# Field-induced chiral exchange in a triangular triple dot

## 1. Premises and conventions

- Three dots 1, 2, 3 sit at the corners of an equilateral triangle, numbered counterclockwise as seen from $+z$. A uniform field $B$ points along $+z$ and $\Phi=BA_\triangle$ is the flux through the triangle.
- Each dot has one orbital, in one and the same valley state, with two spin states. The three levels are aligned and set to zero energy. Spin-orbit coupling is left out.
- There are three electrons in total (half filling).
- $U>0$ is the energy cost of going from occupation $(1,1,1)$ to $(2,1,0)$ or a permutation of it. If the on-site repulsion is $U_0$ and each pair of dots repels with $U'$ per pair of electrons, then $(1,1,1)$ costs $3U'$ and $(2,1,0)$ costs $U_0+2U'$, so $U=U_0-U'$.
- The electron charge is $-e$ with $e>0$, and $\Phi_0=h/e$.

The Hamiltonian is $H=H_U+T+H_Z$, where $H_U$ is the charge energy measured from $(1,1,1)$ and

$$T=\sum_{i\neq j}t_{ij}K_{ij},\qquad K_{ij}=\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma},\qquad t_{ij}=-t\,e^{i\theta_{ij}},\qquad \theta_{ij}=-\frac{e}{\hbar}\int_{\mathbf r_j}^{\mathbf r_i}\mathbf A\cdot d\mathbf l .$$

Here $t>0$, the integral runs along the side of the triangle, and $t_{ji}=t_{ij}^*$. The Zeeman term $H_Z=g\mu_BB\,S^z_{\rm tot}$ commutes with $H_U$ and $T$. At fixed $S^z_{\rm tot}$ it is a constant, and energies $E$ below are measured from it.

**Loop phase.** The product $t_{12}t_{23}t_{31}$ carries an electron along $1\to3\to2\to1$, which is clockwise. Hence $\oint\mathbf A\cdot d\mathbf l=-\Phi$ and

$$t_{12}t_{23}t_{31}=-t^3e^{i\varphi},\qquad \varphi=\theta_{12}+\theta_{23}+\theta_{31}=\frac{e\Phi}{\hbar}=2\pi\frac{\Phi}{\Phi_0}.$$

**Claim.** Through third order in $t$, the spins obey

$$H_{\rm eff}=J\sum_{i<j}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right)+J_\chi\,\chi,\qquad \chi=\mathbf S_1\cdot(\mathbf S_2\times\mathbf S_3),$$

$$J=\frac{4t^2}{U},\qquad J_\chi=\frac{24t^3}{U^2}\sin\!\left(2\pi\frac{\Phi}{\Phi_0}\right).$$

Spins are in units of $\hbar$.

## 2. Effective Hamiltonian to third order

Let $P$ project on the eight states with one electron per dot, and $Q=1-P$. Two doubly occupied dots would need four electrons, so each state in $Q$ has exactly one doubly occupied and one empty dot. Thus $H_U=0$ on $P$ and $H_U=U$ on $Q$. One hop destroys single occupancy, so $PTP=0$.

Split $H\psi=E\psi$ into its two parts:

$$PTQ\psi=E\,P\psi,\qquad QTP\psi+(U+QTQ)Q\psi=E\,Q\psi .$$

Solve the second for $Q\psi$ and insert it in the first:

$$-PTQ\,\frac{1}{U-E+QTQ}\,QTP\,\psi=E\,P\psi .$$

For $t\ll U$ and the levels that start at $E=0$, the left side is of order $t^2/U$, hence so is $E$. Expand the inverse in $QTQ$. Replacing $U-E$ by $U$ in the leading term changes it at order $t^4/U^3$. Through third order,

$$H_{\rm eff}=-\frac{1}{U}PTQTP+\frac{1}{U^2}PTQTQTP .$$

Each $Q$ may be replaced by $1$, because the added pieces contain $PTP=0$:

$$H_{\rm eff}=-\frac1U PT^2P+\frac1{U^2}PT^3P .$$

## 3. Hops written as spin operators

On a singly occupied dot, with Pauli matrices $\boldsymbol\tau$ and $\mathbf S=\frac12\sum c^\dagger_\alpha\boldsymbol\tau_{\alpha\beta}c_\beta$,

$$c^\dagger_\alpha c_\beta=\left(\tfrac12+\mathbf S\cdot\boldsymbol\tau\right)_{\beta\alpha},\qquad c_\alpha c^\dagger_\beta=\left(\tfrac12-\mathbf S\cdot\boldsymbol\tau\right)_{\alpha\beta}.$$

The first follows by expanding the $2\times2$ array in $1$ and $\boldsymbol\tau$, with $\sum_\alpha c^\dagger_\alpha c_\alpha=1$. The second follows from $c_\alpha c_\beta^\dagger=\delta_{\alpha\beta}-c_\beta^\dagger c_\alpha$.

Write $a_i^\pm=\frac12\pm\mathbf S_i\cdot\boldsymbol\tau$. The traces needed are

$$\operatorname{tr}\tau^a=0,\qquad \operatorname{tr}\tau^a\tau^b=2\delta_{ab},\qquad \operatorname{tr}\tau^a\tau^b\tau^c=2i\varepsilon_{abc}.$$

**Second order.** Two hops restore single occupancy if the second undoes the first. Moving $c_{i\sigma'}$ past two operators gives no sign:

$$PK_{ij}K_{ji}P=\sum_{\sigma\sigma'}c^\dagger_{i\sigma}c_{i\sigma'}\,c_{j\sigma}c^\dagger_{j\sigma'}=\operatorname{tr}(a_i^+a_j^-)=\tfrac12-2\,\mathbf S_i\cdot\mathbf S_j .$$

Each pair enters twice, as $ij$ and $ji$, with weight $|t_{ij}|^2=t^2$. Therefore

$$-\frac1UPT^2P=\frac{4t^2}{U}\sum_{i<j}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right).$$

The phases cancel, so $J$ does not depend on the flux.

## 4. Third order: twelve hop sequences

Three hops restore single occupancy if each dot has as many arrivals as departures. Such a set of directed bonds splits into closed loops of two or three bonds. Three bonds in total leave one three-bond loop. The set $\{K_{12},K_{23},K_{31}\}$ is one sense of circulation, and its Hermitian conjugate is the other. Each set can act in six orders.

**Cyclic orders.** In $K_{12}K_{23}K_{31}$ the operator $c_{1\sigma''}$ moves left past four others, with no sign:

$$\begin{aligned}
PK_{12}K_{23}K_{31}P&=\sum c^\dagger_{1\sigma}c_{1\sigma''}\;c_{2\sigma}c^\dagger_{2\sigma'}\;c_{3\sigma'}c^\dagger_{3\sigma''}
=\operatorname{tr}(a_1^+a_2^-a_3^-)\\
&=\tfrac14-\mathbf S_1\cdot\mathbf S_2-\mathbf S_1\cdot\mathbf S_3+\mathbf S_2\cdot\mathbf S_3+2i\chi .
\end{aligned}$$

The other two cyclic orders follow from $1\to2\to3\to1$, which leaves $\chi$ unchanged. With $\Sigma=\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3+\mathbf S_3\cdot\mathbf S_1$, the three add up to

$$\tfrac34-\Sigma+6i\chi .$$

**Anticyclic orders.** In $K_{12}K_{31}K_{23}$, grouping by dots requires one extra exchange, $c^\dagger_{3\sigma''}c^\dagger_{2\sigma'}=-c^\dagger_{2\sigma'}c^\dagger_{3\sigma''}$:

$$\begin{aligned}
PK_{12}K_{31}K_{23}P&=-\sum c^\dagger_{1\sigma}c_{1\sigma''}\;c_{2\sigma}c^\dagger_{2\sigma'}\;c^\dagger_{3\sigma''}c_{3\sigma'}
=-\operatorname{tr}(a_1^+a_2^-a_3^+)\\
&=-\tfrac14+\mathbf S_1\cdot\mathbf S_2-\mathbf S_1\cdot\mathbf S_3+\mathbf S_2\cdot\mathbf S_3+2i\chi .
\end{aligned}$$

The three anticyclic orders add up to

$$-\tfrac34+\Sigma+6i\chi .$$

**Sum.** The scalar parts cancel between the two groups. The six orders give $12i\chi$. The opposite circulation gives the Hermitian conjugate, $-12i\chi$, with the conjugate amplitude. So

$$PT^3P=12i\chi\left(t_{12}t_{23}t_{31}-\text{c.c.}\right)=-24\,\chi\,\operatorname{Im}(t_{12}t_{23}t_{31})=24\,t^3\sin\varphi\;\chi .$$

Division by $U^2$ gives the claimed $J_\chi$.

**Signs.** Replacing $t$ by $-t$ in $t_{ij}$ reverses $J_\chi$. Numbering the dots clockwise at fixed $B$ changes $\varphi$ to $-2\pi\Phi/\Phi_0$ and also reverses $J_\chi$. Reversing $B$ reverses $J_\chi$ and leaves $J$ unchanged.

## 5. Levels of the three spins

The operator $\Pi_{ij}=\frac12+2\mathbf S_i\cdot\mathbf S_j$ exchanges spins $i$ and $j$: it is $+1$ on their triplet and $-1$ on their singlet. Let $C=\Pi_{12}\Pi_{23}$. From $[S_2^a,S_2^b]=i\varepsilon_{abc}S_2^c$,

$$C-C^\dagger=4\,[\mathbf S_1\cdot\mathbf S_2,\mathbf S_2\cdot\mathbf S_3]=4i\,\mathbf S_1\cdot(\mathbf S_3\times\mathbf S_2)=-4i\chi,
\qquad \chi=\tfrac i4(C-C^\dagger).$$

Take $S^z_{\rm tot}=\frac12$ and let $|j\rangle$ have its down spin on dot $j$. Then $C|j\rangle=|j+1\rangle$, with indices modulo 3. The states

$$|q\rangle=\frac1{\sqrt3}\sum_je^{iqj}|j\rangle,\qquad q=0,\pm\frac{2\pi}3,$$

have $C=e^{-iq}$ and $\chi=\frac12\sin q$.

- $q=0$ is the symmetric state, with total spin $\frac32$ and $\chi=0$. Each pair is a triplet, so $\mathbf S_i\cdot\mathbf S_j=\frac14$ and $E=0$.
- $q=\pm2\pi/3$ are orthogonal to it and have total spin $\frac12$. Then $\Sigma=\frac12(\frac34-\frac94)=-\frac34$ and $\chi=\pm\sqrt3/4$.

The two doublets lie at

$$E_\pm=-\frac32J\pm\frac{\sqrt3}4J_\chi,\qquad \Delta_\chi=|E_+-E_-|=\frac{\sqrt3}2|J_\chi|=\frac{12\sqrt3\,t^3}{U^2}|\sin\varphi| .$$

The flux splits the two doublets by their chirality. The same splitting holds at $S^z_{\rm tot}=-\frac12$, because $H_{\rm eff}$ commutes with total spin.

## 6. Check without expansion in $t/U$

At $S^z_{\rm tot}=\frac12$ there are two up electrons and one down electron, hence nine states. Let $i$ be the dot without an up electron and $j$ the dot with the down electron:

$$|i,j\rangle=c^\dagger_{i+1\uparrow}c^\dagger_{i+2\uparrow}c^\dagger_{j\downarrow}|0\rangle .$$

An up electron that hops from $l$ to $i$ moves the vacancy from $i$ to $l$, and reordering gives a minus sign:

$$T|i,j\rangle=\sum_{k\neq j}t_{kj}|i,k\rangle-\sum_{l\neq i}t_{il}|l,j\rangle .$$

Choose the gauge $\theta_{12}=\theta_{23}=\theta_{31}=\varphi/3$. A change $c_j\to e^{i\lambda_j}c_j$ reaches it, since two differences of the $\lambda_j$ are free and the sum $\varphi$ is fixed. With $r=j-i$ modulo 3, form

$$|r,q\rangle=\frac1{\sqrt3}\sum_ie^{iqi}|i,i+r\rangle .$$

A step $r\to r+1$ occurs when the down electron advances or the vacancy retreats. The two amplitudes add to

$$v=t\,e^{-i\varphi/3}(e^{iq}-1).$$

The states with $r=0$ are singly occupied, and those with $r=1,2$ cost $U$. For each $q$ the block and its determinant are

$$M=\begin{pmatrix}0&v^*&v\\ v&U&v^*\\ v^*&v&U\end{pmatrix},$$

$$\det(M-E)=-E\left[(U-E)^2-|v|^2\right]-2|v|^2(U-E)+2\operatorname{Re}v^3 .$$

For $q=\pm2\pi/3$ one has $e^{iq}-1=\pm i\sqrt3\,e^{\pm i\pi/3}$. Hence $|v|^2=3t^2$ and $\operatorname{Re}v^3=\pm3\sqrt3\,t^3\sin\varphi$, and the levels solve

$$E\left[(U-E)^2-9t^2\right]=-6t^2U\pm6\sqrt3\,t^3\sin\varphi .$$

Through third order this gives

$$E=-\frac{6t^2}U\pm\frac{6\sqrt3\,t^3}{U^2}\sin\varphi,$$

which is $E_\pm$ of Section 5, including the sign for each chirality.

**Next term of the splitting.** Put $s=\pm6\sqrt3\,t^3\sin\varphi$ and differentiate the cubic equation with respect to $s$:

$$\frac{dE}{ds}=\frac1{(U-E)^2-2E(U-E)-9t^2}.$$

At $s=0$, $E=-6t^2/U$ to leading order, and the denominator is $U^2+15t^2$ up to order $t^4/U^2$. Terms even in $s$ cancel in the difference of the two levels, and the cubic term in $s$ enters at relative order $(t/U)^6$. The third-order splitting is thus multiplied by

$$1-15\,\frac{t^2}{U^2}+O\!\left(\frac{t^4}{U^4}\right).$$

## 7. Numerical illustration: Si-MOS triangle

The sides are 60 nm long and the hopping is $t=$ 100 µeV. The field is $B=$ 0.5 T. The model assumes a charge cost $U=$ 5 meV and a $g$ factor of 2, so the energies below are those of the model.

| Quantity | Expression | Value |
|---|---|---|
| Area | $\sqrt3\,\ell^2/4$, side $\ell$ | 1560 nm² |
| Flux ratio | $\Phi/\Phi_0$ | 0.188 |
| Loop phase | $\varphi$ | 1.18 rad |
| Pair exchange | $J=4t^2/U$ | 8 µeV |
| Chiral amplitude | $24t^3/U^2$ | 0.960 µeV |
| Chiral exchange | $J_\chi$ | 0.889 µeV |
| Doublet splitting | $\Delta_\chi=\sqrt3\lvert J_\chi\rvert/2$ | 0.770 µeV |
| Splitting as frequency | $\Delta_\chi/h$ | 186 MHz |

The sine first reaches 1 at $\Phi=\Phi_0/4$, which for this area means $B=$ 0.663 T.

The cubic equation of Section 6 gives a splitting of 0.765 µeV. The third-order value exceeds it by 0.60 percent.

The Zeeman energy $g\mu_BB$ is 57.9 µeV. It exceeds $\frac32J+\frac{\sqrt3}4|J_\chi|=$ 12.4 µeV, so the lowest level at this field is the spin-$\frac32$ state with $S^z_{\rm tot}=-\frac32$. The chiral splitting $\Delta_\chi$ then separates two excited levels of equal $S^z_{\rm tot}$.

The field $B$ is varied from zero to about one flux quantum through the triangle, and the third-order doublet energies $E_\pm$ are plotted without the Zeeman term, for sides of 60 nm, $t=$ 100 µeV and $U=$ 5 meV. The doublets are degenerate at zero field and move apart symmetrically about $-\frac32J$, farthest at $B=$ 0.663 T. They cross at $B=$ 1.33 T, where $\Phi=\Phi_0/2$, and beyond this field their order is reversed.

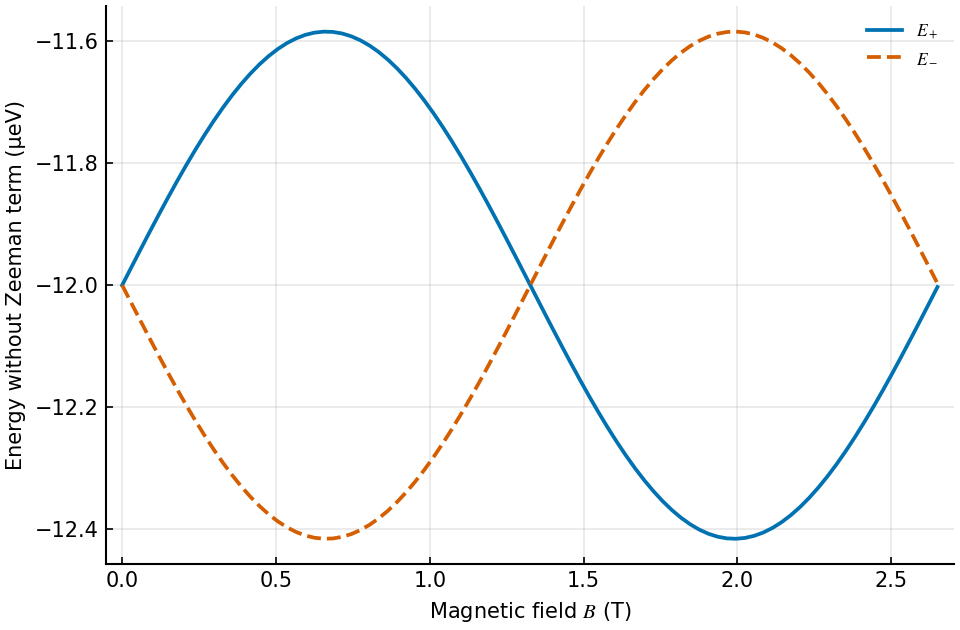

